# Pressure maximum on the three-phase line of a pnictide

A solid pnictide MX, a liquid of M and X, and X₂ gas coexist along a line in the plane of temperature and pressure. This page finds the slope of that line for a model of GaP with Ga-rich liquid at 1500 K, and the condition for a pressure maximum on the X-rich side. M stands for Ga and X for P.

## Conventions and model

- $x$ is the mole fraction of X atoms in the liquid. The M-rich branch has $x<1/2$, the X-rich branch $x>1/2$.
- $p$ is the partial pressure of X₂, divided by the standard pressure wherever its logarithm is taken. The gas is ideal.
- The solid has the fixed composition MX. The volumes of solid and liquid are neglected, so their chemical potentials depend on $T$ and, for the liquid, on $x$.
- $\Delta H$ is the enthalpy change per mole of MX consumed when MX turns into liquid of composition $x$ and X₂ gas.

For numbers we take an ideal liquid with three assumed parameters:

| Assumed parameter | Value |
|---|---|
| Melting temperature $T_m$ of MX, where $x=1/2$ | 1750 K |
| Enthalpy of fusion $L$, per mole of MX | 120 kJ/mol |
| Enthalpy $E$ of X(l) → ½ X₂(g), per mole of X atoms | 70 kJ/mol |

$L$ and $E$ are taken as independent of temperature. All numerical results below belong to this model.

Two equilibria fix the line. The first is saturation of the liquid with the solid, $\mu_M+\mu_X=\mu_{MX}$. For the ideal liquid it reads

$$x(1-x)=\tfrac14\exp\left[-\frac{L}{R}\left(\frac1T-\frac1{T_m}\right)\right].\tag{1}$$

The second is the exchange of X between liquid and gas, $2\mu_X=\mu_{X_2}$. With $p_m$ the pressure at the melting point, it reads

$$p=4p_m\,x^2\exp\left[-\frac{2E}{R}\left(\frac1T-\frac1{T_m}\right)\right].\tag{2}$$

## Wrong attempt: do not use

**This derivation is wrong, and so are its two conclusions.**

**W1.** Take the logarithm of (2):

$$\ln p=2\ln x-\frac{2E}{RT}+\text{const}.$$

**W2.** Equation (1) gives the liquid composition at 1500 K on the M-rich branch: $x=$ 0.0678.

**W3.** With this composition inserted, $2\ln x$ is a constant, and differentiation gives

$$\frac{d\ln p}{dT}=\frac{2E}{RT^2}.$$

**W4.** At 1500 K the slope is 0.00748 K⁻¹. Since $E>0$, the slope is positive at every temperature and on both branches. The three-phase line therefore has no pressure maximum.

## The symptom

Run the same argument through the other component. Equation (1) lets us replace $\ln x$ in W1 by $-\ln(1-x)-L/(RT)+\text{const}$:

$$\ln p=-2\ln(1-x)-\frac{2(E+L)}{RT}+\text{const}.$$

This is the equilibrium MX(s) → M(l) + ½ X₂(g), and it holds on the same line as W1. Treat $x$ as a constant again, and the slope becomes

$$\frac{d\ln p}{dT}=\frac{2(E+L)}{RT^2},$$

which is 0.0203 K⁻¹ at 1500 K. W3 gave 0.00748 K⁻¹.

One line cannot have two slopes at one point. The two results differ by $2L/(RT^2)$, which is nonzero for any $L\neq0$. Both started from correct equilibria, so the fault lies in the step they share.

## The faulty line

The faulty line is **W3**. The composition found in W2 belongs to 1500 K. A step along the three-phase line changes $T$, and (1) then requires another $x$.

To see what a fixed $x$ means, heat the liquid from 1500 K to 1600 K without changing its composition. Call the two temperatures $T$ and $T'$. The driving force for dissolving the solid, per mole of MX, is

$$\mu_{MX}-\mu_M-\mu_X=L\left(\frac{T'}{T}-1\right),$$

or 8 kJ/mol. It is positive, so MX dissolves. The liquid of fixed composition is no longer in equilibrium with the solid, and the state has left the three-phase line.

The missing term comes from differentiating (1):

$$\frac{dx}{dT}=\frac{x(1-x)}{1-2x}\,\frac{L}{RT^2}.\tag{3}$$

W3 lacks the contribution $(2/x)\,dx/dT$. The route through M lacks $[2/(1-x)]\,dx/dT$. Adding the missing term to either one gives the same slope:

$$\frac{d\ln p}{dT}=\frac{2}{RT^2}\left[E+\frac{1-x}{1-2x}L\right].\tag{4}$$

## The mended derivation

The general result needs no ideal liquid. Let $\bar H_M$ and $\bar H_X$ be the partial molar enthalpies in the liquid, and let $x$ vary along with $T$. The differentials are

$$d\frac{\mu_i}{T}=-\frac{\bar H_i}{T^2}dT+\frac1T\left(\frac{\partial\mu_i}{\partial x}\right)_T dx,\qquad i=M,X,$$

$$d\frac{\mu_{X_2}}{T}=-\frac{H_{X_2}}{T^2}dT+R\,d\ln p,\qquad d\frac{\mu_{MX}}{T}=-\frac{H_{MX}}{T^2}dT.$$

**Step 1: combine the equilibria.** Multiply the differential of the saturation condition by $1-x$. Split the X term as $1-x=x+(1-2x)$, and in the second part use $d(\mu_X/T)=\tfrac12 d(\mu_{X_2}/T)$:

$$(1-x)\,d\frac{\mu_M}{T}+x\,d\frac{\mu_X}{T}+\frac{1-2x}{2}\,d\frac{\mu_{X_2}}{T}=(1-x)\,d\frac{\mu_{MX}}{T}.$$

**Step 2: remove $dx$.** The Gibbs–Duhem relation at constant temperature is

$$(1-x)\left(\frac{\partial\mu_M}{\partial x}\right)_T+x\left(\frac{\partial\mu_X}{\partial x}\right)_T=0.$$

The weights in step 1 are the ones that occur here, so the two $dx$ terms cancel. The composition still changes; this combination takes the change into account without requiring its value.

**Step 3: collect the enthalpies.** What remains is

$$\frac{1-2x}{2}R\,\frac{d\ln p}{dT}=\frac{1}{T^2}\left[(1-x)\bar H_M+x\bar H_X+\frac{1-2x}{2}H_{X_2}-(1-x)H_{MX}\right].$$

**Step 4: identify the reaction.** Divide the bracket by $1-x$. It becomes the enthalpy change of

$$MX(s)\rightarrow\frac{1}{1-x}\,\text{liquid}(x)+\frac{1-2x}{2(1-x)}\,X_2(g),$$

where one mole of liquid contains one mole of atoms. This is $\Delta H$ as defined above, and therefore

$$\boxed{\frac{d\ln p}{dT}=\frac{2(1-x)}{1-2x}\,\frac{\Delta H}{RT^2}}\tag{5}$$

for $0<x<1$, $x\neq1/2$.

In the model, the reaction melts one mole of MX and evaporates $(1-2x)/(1-x)$ moles of X atoms, so

$$\Delta H=L+\frac{1-2x}{1-x}E.\tag{6}$$

Inserting (6) into (5) returns (4).

## Where the maximum lies

On the X-rich branch the factor $2(1-x)/(1-2x)$ in (5) is finite and negative. At an interior maximum of $p(T)$ the slope vanishes, which requires

$$\Delta H=0.$$

For a maximum, $\Delta H$ must also change from negative to positive as $T$ rises through that point.

The model meets both conditions. For $x>1/2$ the reaction consumes gas: MX melts while X₂ condenses into the liquid. Melting takes up $L$, and condensation releases $(2x-1)E/(1-x)$. The two balance at

$$x^*=\frac{L+E}{L+2E}.$$

For $x<x^*$ melting outweighs condensation and $\Delta H>0$; for $x>x^*$ the reverse holds. By (3), $x$ falls as $T$ rises on this branch, so $\Delta H$ changes sign in the required direction.

The numbers are $x^*=$ 0.731 and, from (1), $T^*=$ 1701 K. The pressure there is 1.62 times $p_m$.

The plot below shows the pressure along the model's three-phase line against the liquid composition, with $L=$ 120 kJ/mol, $E=$ 70 kJ/mol and $T_m=$ 1750 K held fixed; the temperature follows from (1) at each $x$ and is highest at $x=1/2$. From left to right, the pressure rises through the melting point, continues to its maximum at $x^*$ on the X-rich branch, and then falls.

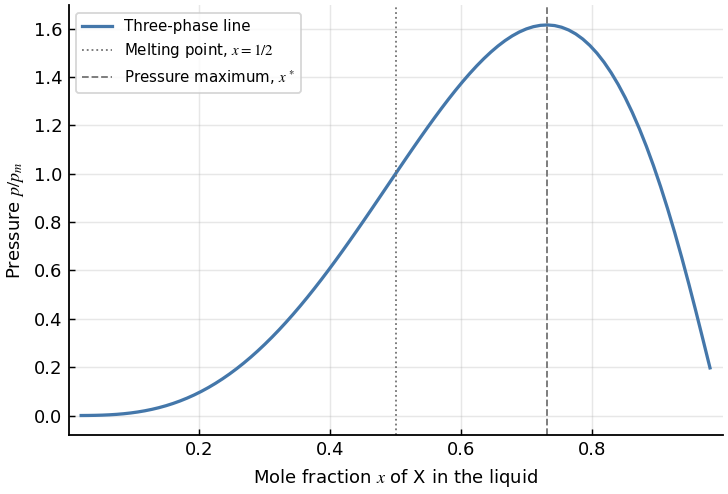

On the M-rich branch both terms of (6) are positive. The pressure rises with temperature up to the melting point and has no interior maximum there. As $x\to1/2$, $\Delta H$ tends to $L$, and the slope tends to $+\infty$ on the M-rich branch and to $-\infty$ on the X-rich one.

## Size of the error

For the Ga-rich liquid at 1500 K, $x=$ 0.0678 and (6) gives $\Delta H=$ 185 kJ/mol.

| Slope at 1500 K, M-rich branch | $d\ln p/dT$ in K⁻¹ | Shortfall |
|---|---|---|
| Correct, equation (5) | 0.0213 | none |
| Fixed $x$, route through X (W3) | 0.00748 | 64.9 % |
| Fixed $x$, route through M | 0.0203 | 4.72 % |

The same slip costs different amounts because the missing terms are $(2/x)\,dx/dT$ and $[2/(1-x)]\,dx/dT$. The shortfall of the M route is $x/(1-x)$ times that of the X route. In an M-rich liquid, a given change of $x$ alters $\ln x$ more than it alters $\ln(1-x)$.

Over a finite step the error accumulates. From 1500 K to 1600 K the saturated liquid moves from $x=$ 0.0678 to $x=$ 0.133. Equation (2) then raises the pressure by a factor of 7.76. With $x$ held fixed, the factor comes out as 2.02.

On the X-rich branch the slip can reverse the sign. At 1725 K, between $T^*$ and $T_m$, the liquid has $x=$ 0.668. The correct slope is −0.00394 K⁻¹, while W3 gives 0.00566 K⁻¹. This is how W4 lost the maximum.

## Check for your own derivations

Before differentiating an equilibrium along a three-phase line, write $x$ as $x(T)$. Then derive the slope once through X and once through M. If the two results differ, at least one of them contains an error; a missing composition term is one possible cause.